Appendix: Noise of a coherent conductor with partial transmission

Conventions and premises

A conductor joins two electron reservoirs, left (L) and right (R), at the common temperature T. Electrons cross it elastically and phase-coherently. They do not interact, and the scattering matrix depends neither on time nor on energy over the whole range of integration. The reservoirs emit uncorrelated electrons with Fermi functions f_L(E) and f_R(E), and the bias is held fixed.

The elementary charge q is positive. The bias V is defined by μ_L − μ_R = qV. The current I is q times the net electron flow from left to right, so I has the sign of V. Transmission probabilities are written τ_n, and T denotes temperature.

With ΔI = I − ⟨I⟩ and C(t) = ½⟨ΔI(t)ΔI(0) + ΔI(0)ΔI(t)⟩, the spectral density is one-sided:

S_I(ν) = 2 ∫ C(t) exp(2πiνt) dt, ν ≥ 0,

with t running from −∞ to ∞. The variance of the current is then the integral of S_I over positive frequencies. All results below are for ν → 0, and S_I without an argument means this limit.

Problem 1. The current matrix of one channel

One channel and one spin direction have the unitary scattering matrix

s = [[r, t′], [t, r′]],

which turns the incoming amplitudes a = (a_L, a_R) into the outgoing ones b = s a. Write the net flow in the left lead, a_L†a_L − b_L†b_L, as a†A a. Find A and A².

Solution. Let P = diag(1, 0) select the left lead. Then A = P − s†P s. The first row of s is (r, t′), hence

A = [[1 − |r|², −r*t′], [−r t′*, −|t′|²]].

The first row and the first column of a unitary matrix both have unit norm. Therefore |t|² = |t′|² = 1 − |r|², and this common value is the transmission probability τ. The elements become

A_LL = τ, A_RR = −τ, |A_LR|² = |A_RL|² = τ(1 − τ).

Each diagonal element of A² is τ² + τ(1 − τ) = τ. The off-diagonal elements cancel because A_LL + A_RR = 0. Thus

A² = τ·1.

The phases of r and t′ drop out of all squared moduli, so τ alone will determine the noise.

Problem 2. Mean current and noise as energy integrals

The incoming operators obey {a_α(E), a_β†(E′)} = δ_αβ δ(E − E′) and ⟨a_α†(E)a_β(E′)⟩ = δ_αβ f_α(E) δ(E − E′). For small energy differences, which determine the zero-frequency limit, the current operator is

I(t) = (q/h) ∫∫ dE dE′ exp[i(E − E′)t/ħ] Σ_αβ a_α†(E) A_αβ a_β(E′).

Find ⟨I⟩ and S_I for one channel and one spin direction.

Solution. The mean contains the diagonal elements of A:

⟨I⟩ = (qτ/h) ∫ (f_L − f_R) dE.

For the noise, Wick's theorem applies, since the electrons are non-interacting and the reservoirs thermal. After the product of means is subtracted, one contraction is left. It pairs the first creation operator with the last annihilation operator, and the two middle operators with each other:

⟨ΔI(t)ΔI(0)⟩ = (q/h)² ∫∫ dE dE′ exp[i(E − E′)t/ħ] Σ_αβ |A_αβ|² f_α(E)[1 − f_β(E′)].

Integration over t gives the factor h δ(E − E′). The reversed operator order gives the same integral, because the state is stationary. With the factor 2 of the one-sided convention,

S_I = (2q²/h) ∫ dE Σ_αβ |A_αβ|² f_α(1 − f_β).

Inserting the elements from Problem 1 yields

S_I = (2q²/h) ∫ dE { τ²[f_L(1 − f_L) + f_R(1 − f_R)] + τ(1 − τ)[f_L(1 − f_R) + f_R(1 − f_L)] }.

Expanding the products puts the curly bracket into a second form:

τ[f_L(1 − f_R) + f_R(1 − f_L)] − τ²(f_L − f_R)².

The first term is what independent transfers in both directions would give. The second term lowers the noise wherever the two occupations differ.

Problem 3. The thermal integrals

Evaluate, over all energies,

J_0 = ∫ f(1 − f) dE,
J_1 = ∫ (f_L − f_R) dE,
J_2 = ∫ [f_L(1 − f_R) + f_R(1 − f_L)] dE.

Solution. The Fermi function f = 1/{exp[(E − μ)/kT] + 1} satisfies f(1 − f) = −kT df/dE. Since f falls from 1 to 0,

J_0 = kT.

For J_1, the derivative with respect to μ_L is ∫ (−df_L/dE) dE = 1, and J_1 vanishes at μ_L = μ_R. Hence

J_1 = μ_L − μ_R = qV.

For J_2, take V ≠ 0 and write g = f_L(1 − f_R) and g′ = f_R(1 − f_L). From f/(1 − f) = exp[−(E − μ)/kT] follows g/g′ = exp(qV/kT), a ratio independent of energy. The difference is g − g′ = f_L − f_R. Solving these two relations for the sum gives

g + g′ = (f_L − f_R) [exp(qV/kT) + 1]/[exp(qV/kT) − 1] = (f_L − f_R) coth(qV/2kT).

With J_1 this becomes

J_2 = qV coth(qV/2kT).

As V → 0, J_2 tends to 2kT, which agrees with twice J_0.

Problem 4. Many channels and both spin directions

Extend the result to a conductor with many channels and spin-independent scattering.

Solution. By the polar decomposition of a unitary matrix, s can be written as a product of three factors. The first and last are unitary rotations among the modes of each lead separately. The middle factor consists of 2×2 blocks

[[√(1 − τ_n), i√τ_n], [i√τ_n, √(1 − τ_n)]],

together with fully reflected modes if the leads have different numbers of channels.

The rotation of the incoming modes leaves their correlations unchanged, since all modes from one reservoir share the same Fermi function. The rotation of the outgoing modes leaves the total flow in each lead unchanged. The current is therefore a sum over blocks, and different blocks are uncorrelated. A fully reflected mode has zero net flow and contributes neither current nor noise.

The two spin directions double both the mean and the noise. The mean current is I = GV with

G = (2q²/h) Σ τ_n.

For the noise, the integrals of Problem 3 give

S_I = (4q²/h) [ 2kT Σ τ_n² + qV coth(qV/2kT) Σ τ_n(1 − τ_n) ].

This is the noise of a coherent conductor with partial transmission.

Problem 5. The Fano factor and the two limits

Define F = S_I/(2q|I|) at T → 0 and fixed V ≠ 0. Find F, express S_I through G and F, and examine the limits of low and high bias.

Solution. For T → 0 the thermal term vanishes and V coth(qV/2kT) tends to |V|. Division by 2q|I| = (4q³/h)|V| Σ τ_n leaves

F = Σ τ_n(1 − τ_n) / Σ τ_n.

Equivalently,

1 − F = Σ τ_n² / Σ τ_n.

The right-hand side is the mean of τ_n with weights τ_n/Σ τ_n. It therefore cannot exceed the largest transmission, and 1 − τ_max ≤ F ≤ 1. If every transmission tends to zero, F tends to 1.

Set x = qV/2kT. Replacing both sums by Σ τ_n and F gives

S_I = 4kTG [1 − F + F x coth x].

At x → 0, x coth x tends to 1 and S_I = 4kTG, whatever the transmissions are. This is the Johnson–Nyquist value, so an equilibrium measurement of S_I contains no information beyond T and G.

For finite bias, use coth|x| = 1 + 2/[exp(2|x|) − 1]. Then

S_I = 2qF|I| + 4kTG(1 − F) + 8kTG F|x|/[exp(2|x|) − 1].

The last term vanishes as |x| → ∞. The noise then follows a straight line in |I| with slope 2qF and intercept 4kTG(1 − F).

The scaled bias x = qV/2kT is varied at fixed T and G, and the noise is plotted in units of 4kTG for F = 0, 1/2 and 1. The curves start together at the Johnson–Nyquist value and separate as the bias grows. For F = 1/2 the noise approaches its high-bias straight line from above.

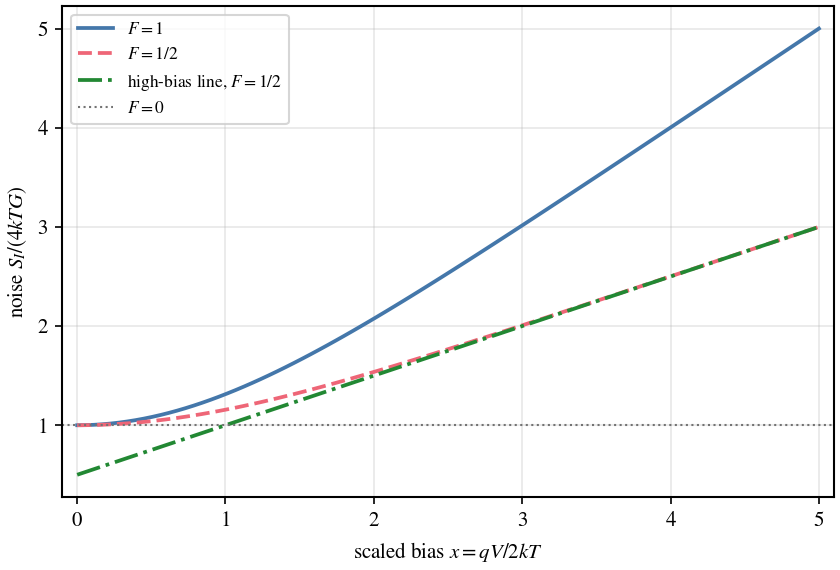

Problem 6. An Al–AlOx–Al junction in the normal state

Both aluminium electrodes are in the normal state at 4 K. The oxide barrier is represented by a model with two classes of channels: an assumed number of 100000 weak channels with assumed transmission 0.0025, and an assumed number of 10 strong channels with assumed transmission 0.8, which stand for thin spots of the barrier. Find the resistance, the Fano factor and the noise at biases of 0.5, 1, 2 and 5 mV. The numbers are those of the model junction.

Solution. The sum of the transmissions is Σ τ_n = 258. It gives a resistance 1/G = 50.0 Ω. The Fano factor is

F = 0.9728, so that 1 − F = 0.0272.

The strong channels carry 3.10 percent of the conductance, but they supply 91.1 percent of Σ τ_n² and hence of the deficit 1 − F. The deficit weights each channel by the square of its transmission, whereas the conductance weights it by the first power.

It is convenient to state the noise also as an equivalent temperature Θ = S_I/(4kG). A resistor of conductance G in equilibrium at Θ has the same S_I. From Problem 5,

Θ = T [1 − F + F x coth x].

At zero bias, S_I = 4.42 × 10⁻²⁴ A²/Hz and Θ = 4 K. At finite bias:

V = 0.5 mV: x = 0.725, S_I = 5.14 × 10⁻²⁴ A²/Hz, Θ = 4.66 K
V = 1 mV: x = 1.45, S_I = 7.08 × 10⁻²⁴ A²/Hz, Θ = 6.41 K
V = 2 mV: x = 2.90, S_I = 1.27 × 10⁻²³ A²/Hz, Θ = 11.5 K
V = 5 mV: x = 7.25, S_I = 3.13 × 10⁻²³ A²/Hz, Θ = 28.3 K

The noise reaches twice its equilibrium value where x coth x = 1 + 1/F. The positive root is x = 1.95, which corresponds to V = 1.34 mV.

If the strong channels were overlooked and F = 1 were used with the same G, the calculated Θ at 5 mV would be 29.0 K. This is too high by 2.40 percent. When the junction serves as a noise source for calibrating a radio-frequency amplifier in the low-frequency limit, the source temperature would be overstated by this fraction.

Problem 7. Reading the transmissions from the noise

A second Al–AlOx–Al junction, also in the normal state at 4 K, is biased at 2 mV. Let the ratio of its noise to its equilibrium noise be ρ = S_I(V)/S_I(0) = 2.80, a reading made up for this exercise. The conductance G is the same at both biases. Find F, a lower bound on the largest transmission, and the share of conductance in strong channels if the two transmission values of Problem 6 are assumed again.

Solution. In the ratio, G cancels:

ρ = 1 + F(x coth x − 1),

so that

F = (ρ − 1)/(x coth x − 1) = 0.938.

By Problem 5, 1 − F does not exceed the largest transmission. At least one channel therefore has

τ ≥ 1 − F = 0.0619.

This bound needs no assumption about how the transmissions are distributed.

The share of strong channels does need one. Let w be the part of the conductance carried by channels of transmission τ_b = 0.8, and let the rest be carried by channels of transmission τ_a = 0.0025. The weighted mean of Problem 5 is then

1 − F = wτ_b + (1 − w)τ_a,

which gives

w = (1 − F − τ_a)/(τ_b − τ_a) = 7.44 percent.

A single noise ratio fixes the one number Σ τ_n²/Σ τ_n. Different pairs of w and τ_b that give the same value of this number give the same noise at every bias and temperature within the premises, because S_I depends on the transmissions through G and F alone.